SPACE CHARGE AT AND BEYOND THE LIMITING CURRENT
CuSO₄ in a thin-gap cell for plating copper wiring

1. CELL, SIGNS, SYMBOLS

Two parallel copper faces, a distance L apart, enclose a CuSO₄ solution. Copper dissolves at the anode and deposits at the cathode. The cation carries the current; the anion neither reacts nor leaves.

The solution is modelled as a fully dissociated, dilute 2:2 salt without other ions. Transport is one-dimensional, steady and free of convection.

x    distance from the cathode, 0 < x < L
c₊, c₋    number densities of cations and anions
c₀    mean salt density
q = ze    size of the ionic charge, z = 2
E = dφ/dx    field, counted positive when it points at the cathode (φ is the potential)
i    current density, counted positive toward the cathode
D    cation diffusion coefficient
U = kT/q    thermal voltage of the ion
m = D/U    electrical mobility of the cation (speed per field, Einstein relation)
ε    permittivity of the solution
λ_D = √(εU/(2qc₀))    Debye length
G = i/(qD)    current expressed as a density gradient
ℓ = (εU/(qG))^(1/3)    length that will emerge below

A prime means d/dx, or d/dy where f(y) is concerned.

Cation flux toward the cathode, divided by D:
(1)  c₊′ + c₊E/U = G

Anion flux, zero in the steady state:
(2)  c₋′ − c₋E/U = 0

Gauss's law with this sign of E:
(3)  E′ = −q(c₊ − c₋)/ε

Conserved anions:
(4)  ∫₀ᴸ c₋ dx = c₀L

Results to derive:

• At the limiting current i_lim = 4qDc₀/L the space-charge layer has the width scale
  ℓ = (λ_D²L/2)^(1/3), of order λ_D^(2/3) L^(1/3).

• Above i_lim a layer of width w next to the cathode is free of anions. With s = w − x, the depth measured from its inner edge toward the cathode,
  E² = 2is/(εm),  i = 9εmV²/(8w³),
  where V is the potential drop across the layer.

2. ROUTE A: ONE EQUATION FOR THE FIELD

A1. First integral

Add (1) and (2):
(c₊ + c₋)′ + (c₊ − c₋)E/U = G.

By (3), (c₊ − c₋)E/U = −εEE′/(qU), which is the derivative of −εE²/(2qU). Integrate:

(5)  c₊ + c₋ = G(x − w) + εE²/(2qU).

Here w is the integration constant. It marks the point where the straight line G(x − w) reaches zero.

A2. Elimination of the densities

Equation (3) gives c₊ − c₋ = −εE′/q. Half of (5) minus half of this difference is

(6)  c₋ = ½[G(x − w) + εE²/(2qU) + εE′/q].

Insert (6) into (2). The term εEE′/(qU) appears on both sides and cancels. What remains is

(7)  (ε/q)E″ = (E/U)[G(x − w) + εE²/(2qU)] − G.

Scale with x − w = ℓy and E = (U/ℓ)f. Every term acquires the factor G if ℓ³ = εU/(qG), and then

(8)  f″ = ½f³ + yf − 1.

No parameter is left in the equation. The densities become

(9)  c± = ½Gℓ[y + ½f² ∓ f′].

A3. Neutral side, y ≫ 1

Take the branch that varies algebraically. The leading balance yf = 1 gives f = 1/y. Put f = 1/y + a/y⁴ into (8) and collect the terms in 1/y³:
2 = ½ + a, so a = 3/2.

The charge fraction follows from (9):
(c₊ − c₋)/(c₊ + c₋) = −f′/(y + ½f²) → 1/y³.

The solution is therefore neutral for x − w ≫ ℓ, with c₊ ≈ c₋ ≈ ½G(x − w).

A4. At the limiting current

Define the limiting current by w = 0: the neutral line, extended, meets the cathode at zero density. For ℓ ≪ L the line fixes the anion count (4):
½G·½L² = c₀L, so G = 4c₀/L and i_lim = 4qDc₀/L.

Insert this G into ℓ and use εU/q = 2c₀λ_D²:

(10)  ℓ³ = 2c₀λ_D²·L/(4c₀) = λ_D²L/2.

Compare the cell at rest. With G = 0 and L ≫ λ_D, the right side of (5) becomes 2c₀ + εE²/(2qU), and the same elimination gives, for small E, E″ = E/λ_D². A surface field then decays over λ_D.

At the limiting current a small addition δ to the neutral branch obeys δ″ = [y + 3/(2y²)]δ. For y ≫ 1 this tends to δ″ = yδ, whose decaying solution is the Airy function Ai(x/ℓ). The decay now has the scale ℓ.

For boundary values of order one in scaled variables, the space charge thus occupies a width of order ℓ. The layer has widened by the factor ℓ/λ_D = (L/(2λ_D))^(1/3), which exceeds one when L > 2λ_D.

A5. Above the limiting current

Now w > 0, and the region 0 < x < w has y < 0. Write y = −Y, so that Y = s/ℓ. Equation (8) reads
d²f/dY² = ½f³ − Yf − 1.

For Y ≫ 1 and f > 0 the algebraic branch balances the first two terms on the right: f² = 2Y. A correction b satisfies (3Y − Y)b = 1, so

(11)  f = √(2Y) + 1/(2Y) + …

Restore the units of the leading term:
E² = (U²/ℓ²)(2s/ℓ) = 2sU²·qG/(εU) = 2sU·i/(εD) = 2is/(εm).

Is this layer free of anions? Insert (11) into (9), remembering f′ = −df/dY. To order Y^(−1/2),
y + ½f² = 1/√(2Y) and f′ = −1/√(2Y).
The bracket for c₋ cancels; the bracket for c₊ gives c₊ = Gℓ/√(2Y). The absence of anions is here a result.

Cross-check with cation diffusion kept. Set c₋ = 0 in (9):
f′ + ½f² + y = 0.
Its derivative is f″ = −1 − ff′ = −1 + f(y + ½f²), which is (8) again. The substitution f = 2u′/u turns it into d²u/dY² = ½Yu. The solution u = Ai(Y/2^(1/3)) gives

(12)  f = −2^(2/3) Ai′(Y/2^(1/3))/Ai(Y/2^(1/3)),

where Ai′ is the derivative by the argument. At Y = 20 this quotient is 6.34931, and the two terms of (11) give 6.34956.

The cathode may impose a surface density that (11) does not meet. A small deviation then obeys d²δ/dY² = 2Yδ and decays away from the cathode over ℓ/√(2Y) = U/E. The drop in this sublayer is not counted in V.

A6. Voltage

V = ∫₀ʷ E ds = √(2i/(εm))·(2/3)w^(3/2).

Square and solve for i:

(13)  i = 9εmV²/(8w³).

A7. Width

For w ≫ ℓ and L − w ≫ ℓ, the anions in (4) sit on the neutral line between w and L:
½G·½(L − w)² = c₀L.

Hence

(14)  i = i_lim/(1 − w/L)²,  w = L[1 − √(i_lim/i)].

3. ROUTE B: FAILURE OF NEUTRALITY, THEN THE RIDE OF ONE CATION

This route uses neither the first integral nor the field equation (8).

B1. Neutral solution and its breaking point

Set c₊ = c₋ = c. The resting anions (2) demand E = Uc′/c. Put this into (1):
c′ + c′ = G, so c′ = G/2.

At the limiting current c vanishes at x = 0, hence c = Gx/2. The anion count gives GL²/4 = c₀L, so again G = 4c₀/L and i_lim = 4qDc₀/L.

The field of this solution is E = U/x. Gauss's law requires it to have a source:
q(c₊ − c₋) = −εE′ = εU/x².

The ions present offer at most q(c₊ + c₋) = qGx, reached when every ion is a cation. The ratio of required to available charge is

(15)  εU/(qGx³) = λ_D²L/(2x³).

It rises toward the cathode and equals one at
x = (λ_D²L/2)^(1/3) = ℓ.

Closer to the cathode the neutral solution asks for more charge than its ions possess. The space-charge layer at the limiting current must therefore reach out to a distance of order ℓ.

The same point has a second reading. The Debye length formed with the local density c = 2c₀x/L is λ_D√(L/(2x)). It equals the distance x to the cathode when x³ = λ_D²L/2.

B2. The ride through the anion-free layer

Above i_lim let the layer 0 < s < w hold cations alone. Let them drift with speed v = mE, and let the field vanish at the inner edge s = 0.

Follow one cation that passes the inner edge at time t = 0. The steady current fixes the charge density along its path: ρ = i/v. Gauss's law reads dE/ds = ρ/ε. The field felt by the moving ion therefore changes at the rate

dE/dt = v dE/ds = vρ/ε = i/ε.

This rate is constant. Consequently

(16)  E = it/ε,  v = mit/ε,  s = mit²/(2ε).

Eliminate t between the first and last of these:
E² = i²t²/ε² = (i²/ε²)(2εs/(mi)) = 2is/(εm).

Let τ be the transit time to the cathode. Then
w = miτ²/(2ε),
V = ∫₀^τ E v dt = mi²τ³/(3ε²).

Dividing w² by V removes i:

(17)  τ = (4/3)·w²/(mV).

The field at the cathode is E_c = iτ/ε. The ratio V/w equals 2iτ/(3ε), so E_c = (3/2)·V/w. Combine both facts:

i = εE_c/τ = ε·(3/2)(V/w)·(3/4)(mV/w²) = 9εmV²/(8w³).

B3. Consistency and width

Anions: in the layer (2) integrates to a Boltzmann law. Between the inner edge and the cathode c₋ falls by the factor exp(−V/U). For V ≫ U the anions are expelled from the region next to the cathode.

Diffusion: since c₊ = i/(qmE) varies as s^(−1/2), c₊′ = c₊/(2s). The ratio of diffusion to drift is U/(2sE), which is (1/3)·U/V at the cathode. It is small there when V ≫ U.

Width: beyond the layer the neutral solution is c = ½G(x − w). Counting anions gives G(L − w)²/4 = c₀L, hence i = i_lim/(1 − w/L)².

4. WHAT EACH ROUTE ASSUMES

Both routes
• Dilute ions that obey the Nernst–Planck flux law, with the Einstein relation for their mobilities.
• Uniform ε, D and T; one dimension; steady state; no convection.
• No reaction in the solution, no current other than that of the cation, and a conserved number of anions.
• A neutral solution up to the anode in the anion count.

Route A
• ℓ ≪ L at the limiting current; w ≫ ℓ and L − w ≫ ℓ above it.
• A positive field that passes from the branch f = 1/y on the neutral side to the branch f = √(2Y) in the layer.
• Boundary values of order one in scaled variables when the width at the limiting current is named.
• A cathode sublayer of thickness U/E_c whose drop is left out of V.
• Diffusion and anions are kept in the equation; their small share in the layer follows.

Route B
• At the limiting current: the neutral solution is continued inward until its charge demand meets the supply. This yields a scale, not a charge profile.
• Above the limiting current: a sharp inner edge, zero field at that edge, no anions inside and drift alone.
• V ≫ U, so that the neglected anions and diffusion near the cathode are small by B3.

The routes differ at the inner edge. Route B joins a zero field on the layer side to the neutral field U/(x − w), which diverges there. Route A replaces this mismatch by (8), in which a transition with f and y of order one has the field scale U/ℓ and the width scale ℓ.

5. CURRENT–VOLTAGE CURVE AND A WORKED CELL

Equations (13) and (14) together give the current as a function of V, with w as parameter. Close to the limit, w/L → 0, (14) becomes i/i_lim − 1 → 2w/L, while (13) gives w → (9εmV²/(8i_lim))^(1/3). Therefore

(18)  i/i_lim − 1 → (2/L)(9εmV²/(8i_lim))^(1/3).

The excess current grows as V^(2/3).

Model cell: L = 100 µm, c₀ = 6 × 10¹⁷ cm⁻³, T = 300 K. The cation diffusion coefficient is assumed to be 7 × 10⁻¹⁰ m²/s and the relative permittivity is assumed to be 80. The values below belong to this model.

Thermal voltage U: 12.9 mV
Mobility m: 5.42 × 10⁻⁸ m²/(V s)
Limiting current density: 5.38 A/m²
Debye length: 4.88 nm
Width scale ℓ at the limiting current: 106 nm
Widening factor ℓ/λ_D: 21.7

Above the limit, for three given ratios i/i_lim:

i/i_lim | w (µm) | V (V) | E_c (V/µm)
1.02 | 0.985 | 0.349 | 0.531
1.05 | 2.41 | 1.35 | 0.843
1.10 | 4.65 | 3.72 | 1.20

In all three rows w exceeds five times the ℓ of the limiting current, and L is 944 times that ℓ. At the lowest ratio V/U is 27.0, and the diffusion share at the cathode, (1/3)·U/V, is 0.0124. At the middle ratio a cation crosses the layer in 0.106 ms.

Eliminating w between (13) and (14) gives the current–voltage curve, plotted here with its near-limit form (18) for the model cell, with L = 100 µm, c₀ = 6 × 10¹⁷ cm⁻³, T = 300 K, D = 7 × 10⁻¹⁰ m²/s and relative permittivity 80 held fixed. The two curves nearly coincide at low V. As V grows, the full result rises increasingly above the V^(2/3) law.

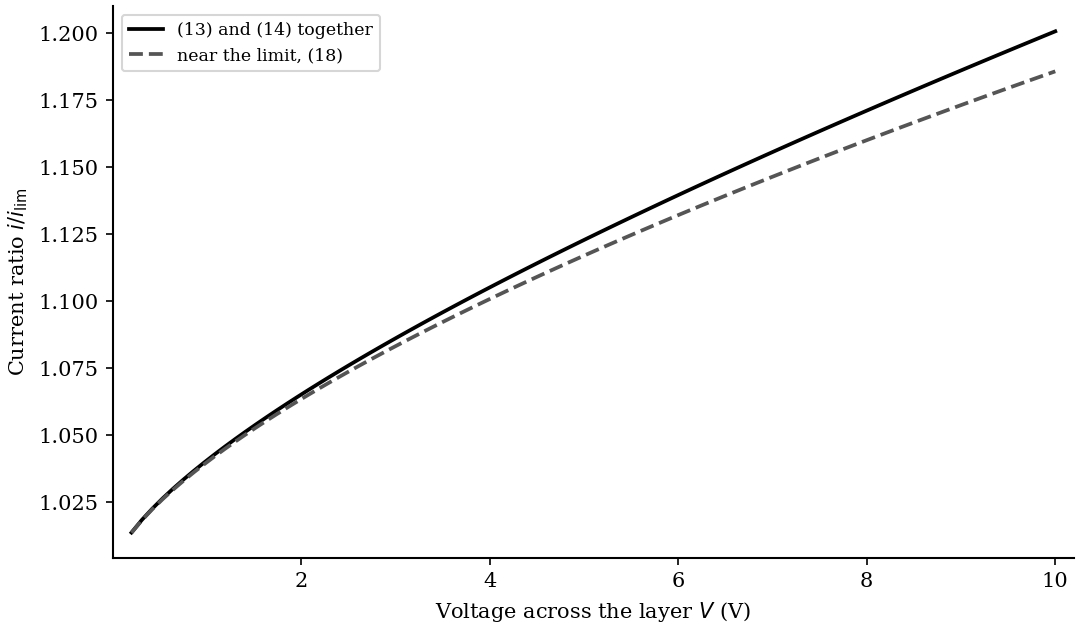

